# Breakdown loss of a tapered trench-filled superjunction

## The question

A GaN drift region contains trenches 5 µm deep, refilled with magnesium-doped p-type material. The trenches narrow with depth, and donor and acceptor charge balance at mid-depth. How does the breakdown voltage respond to each of these changes, made one at a time?

1. The sidewall angle rises from 3° to 6°.
2. The cell pitch falls from 2 µm to 1 µm.
3. The acceptor density in the trenches triples.
4. The trench and drift region deepen from 5 µm to 8 µm.
5. The taper reverses, so that the trenches widen with depth.

After every change the mid-depth trench width is reset to restore balance there. All other inputs stay fixed.

## Model and conventions

- The trenches are long parallel stripes. The pitch $P$ spans one trench and one n-type mesa, hence two sidewalls. The angle $\theta$ is measured from the vertical.
- Depth $y$ runs from $y=0$ at a p⁺ body to $y=L$ at an n⁺ layer. Both are equipotential planes.
- $N_A$ and $N_D$ are the uniform net densities of ionised acceptors in the trench and donors in the mesa. Both regions are fully depleted at breakdown.
- $E(y)$ is the laterally averaged vertical field, positive from n⁺ towards p⁺. Breakdown is defined by its maximum reaching $E_c$, a constant held fixed under all changes.
- The c axis is vertical, and $\varepsilon$ is the permittivity along it, the same in trench and mesa.

## From taper to voltage

With mid-depth width $w_m$, the trench width is

$$w(y)=w_m+(L-2y)\tan\theta .$$

Balance at mid-depth means $N_D(P-w_m)=N_Aw_m$. The charge density averaged over one pitch is therefore

$$\bar\rho(y)=\frac{q}{P}\left[N_D(P-w)-N_Aw\right]=-\frac{q(N_A+N_D)\tan\theta}{P}(L-2y).$$

Apply Gauss's law to a thin horizontal slice one pitch wide. Periodicity cancels the flux through its two sides, which leaves $dE/dy=-\bar\rho/\varepsilon$. The upper half carries net negative charge and the lower half net positive charge, so the field peaks at mid-depth:

$$E(y)=E_c-a\left(y-\frac L2\right)^2,\qquad a=\frac{q(N_A+N_D)\tan\theta}{\varepsilon P}.$$

Every vertical line between the equipotential planes carries the same voltage, so the integral of the averaged field is that voltage:

$$\boxed{V=E_cL-\frac{q(N_A+N_D)L^3\tan\theta}{12\,\varepsilon P}}$$

The field at both ends is $E_{\rm end}=E_c-aL^2/4$. The premises require $E_{\rm end}>0$. They also require the trench and the mesa to keep a positive width at every depth: $L\tan\theta<w_m$ and $L\tan\theta<P-w_m$.

Two consequences speed up the reasoning:

- **One-third rule.** The loss is $aL^3/12=\tfrac13L(E_c-E_{\rm end})$. The mean of the parabola lies one third of the way from its vertex value to its end value.
- **Depth rule.** At fixed $a$, $dV/dL=E_c-aL^2/4=E_{\rm end}$. Added depth gains voltage at the rate of the end field.

## Reference cell

The relative permittivity of GaN along c is 10.4 (compiled value, Ioffe Institute, 300 K). The question gives $\theta$ = 3° and $P$ = 2 µm. The densities and the breakdown field are assumed model parameters:

- $N_A$ = 10¹⁷ cm⁻³ and $N_D$ = 10¹⁷ cm⁻³
- $E_c$ = 300 V/µm

The voltages below are therefore results of this model.

Without taper the cell would hold $E_cL$ = 1500.0 V. The taper costs 95.0 V and leaves $V$ = 1405.0 V, with an end field of 243.0 V/µm.

## Prediction by reasoning

**1. Larger angle: the voltage falls.** A steeper taper puts more unbalanced charge at each end. The loss follows $\tan\theta$, and $\tan2\theta>2\tan\theta$ for $0<\theta<45^\circ$. Doubling the angle therefore slightly more than doubles the loss, here by a factor of 2.006.

**2. Smaller pitch: the voltage falls.** The sidewalls shift by the same distance as before, but the resulting charge error is averaged over half the pitch. The loss doubles. Since $E_cL$ is unchanged, the voltage drops by one reference loss.

**3. More acceptors: the voltage falls.** Moving a sidewall replaces donor charge by acceptor charge, so the error scales with the sum $N_A+N_D$. Starting from equal densities, tripling $N_A$ doubles this sum. The loss doubles, although the acceptor density has tripled. Rebalancing narrows the trench at mid-depth from 1 µm to 0.500 µm.

**4. Greater depth: the voltage rises.** The loss grows as $L^3$, by a factor of 4.096, while $E_cL$ grows as $L$. The depth rule settles the sign: the end field stays positive throughout the change, so each added layer contributes voltage. The end field falls as $L$ grows, so the gain lies between the added depth times the final end field and the added depth times the initial one. These bounds are 462.3 V and 729.0 V.

**5. Reversed taper: the voltage falls.** It is tempting to insert $-\theta$ into the boxed formula, which would predict a gain above $E_cL$. That step is wrong, because the formula places $E_c$ at mid-depth. Reversal changes the sign of $\bar\rho$, so the field now has its minimum at mid-depth and its maxima at the ends. Breakdown fixes the end values at $E_c$:

$$E(y)=E_c-\frac{aL^2}{4}+a\left(y-\frac L2\right)^2,\qquad V=E_cL-\frac{aL^3}{6}.$$

Here $a$ keeps the positive magnitude of $\theta$, and the minimum field must be positive. The mean now lies two thirds of the way from the maximum to the minimum, instead of one third. The loss doubles.

## Check by calculation

Changes 1 to 4 use the boxed formula, and change 5 uses the reversed-taper formula. The column $\Delta V$ is taken relative to the reference cell.

| Case | Loss (V) | $V$ (V) | $\Delta V$ (V) | Lowest averaged field (V/µm) |
|---|---:|---:|---:|---:|
| Reference | 95.0 | 1405.0 | 0 | 243.0 |
| 1. Larger angle | 190.5 | 1309.5 | -95.5 | 185.7 |
| 2. Smaller pitch | 190.0 | 1310.0 | -95.0 | 186.0 |
| 3. More acceptors | 190.0 | 1310.0 | -95.0 | 186.0 |
| 4. Greater depth | 389.1 | 2010.9 | 605.9 | 154.1 |
| 5. Reversed taper | 190.0 | 1310.0 | -95.0 | 243.0 |

The signs and sizes agree with the predictions, and the gain in case 4 lies between its two bounds. The lowest field is positive in every row, and the trench and mesa widths remain positive in every case.

Cases 2, 3 and 5 reach the same voltage by different routes. In cases 2 and 3 the curvature $a$ doubles, which doubles the difference between the highest and lowest field. In case 5 that difference keeps its reference value, but the maxima sit at the ends.

The field falls steeply towards both ends in cases 2 and 3, whereas in case 5 it sags more gently at mid-depth. The curves show the averaged field $E(y)$ at breakdown for these cases and the reference cell, all with $L$ = 5 µm, a taper angle of magnitude 3° and $E_c$ = 300 V/µm. The area under the curve down to zero field is the voltage, and it is the same for cases 2, 3 and 5.

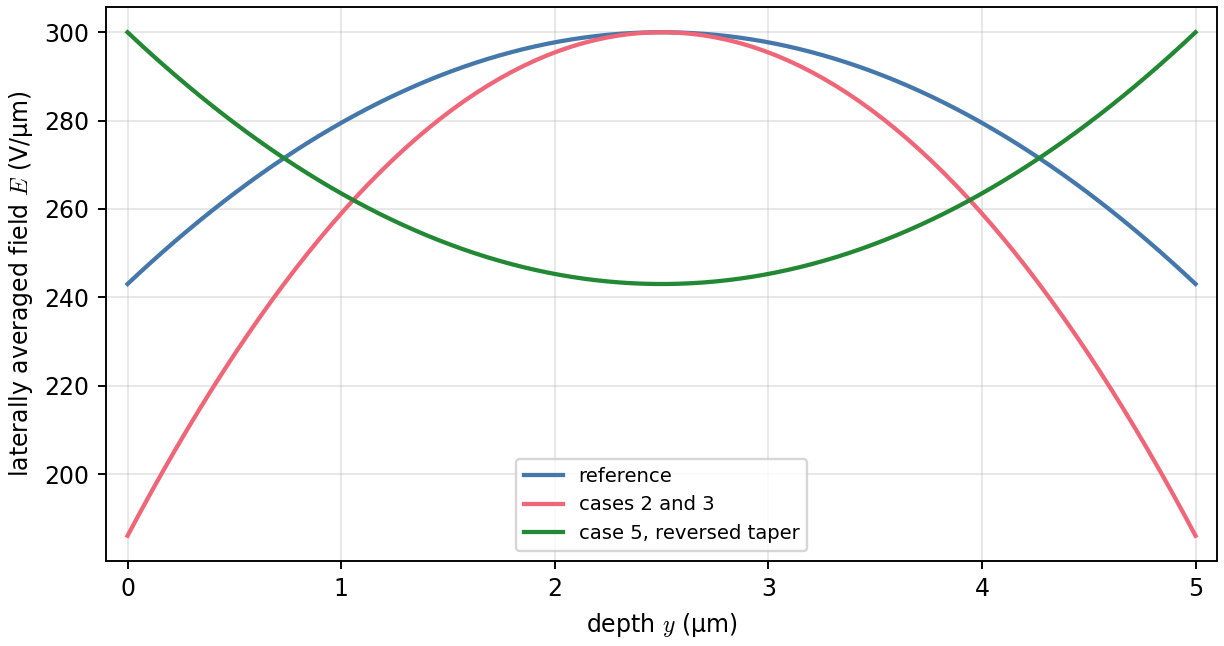

The depth rule also gives the limit of case 4. The end field vanishes at $L=2\sqrt{E_c/a}$, which is 11.5 µm for the reference angle, pitch and densities. There the one-third rule gives a loss of $E_cL/3$, so $V$ approaches $\tfrac23E_cL$ as the depth approaches this limit from below.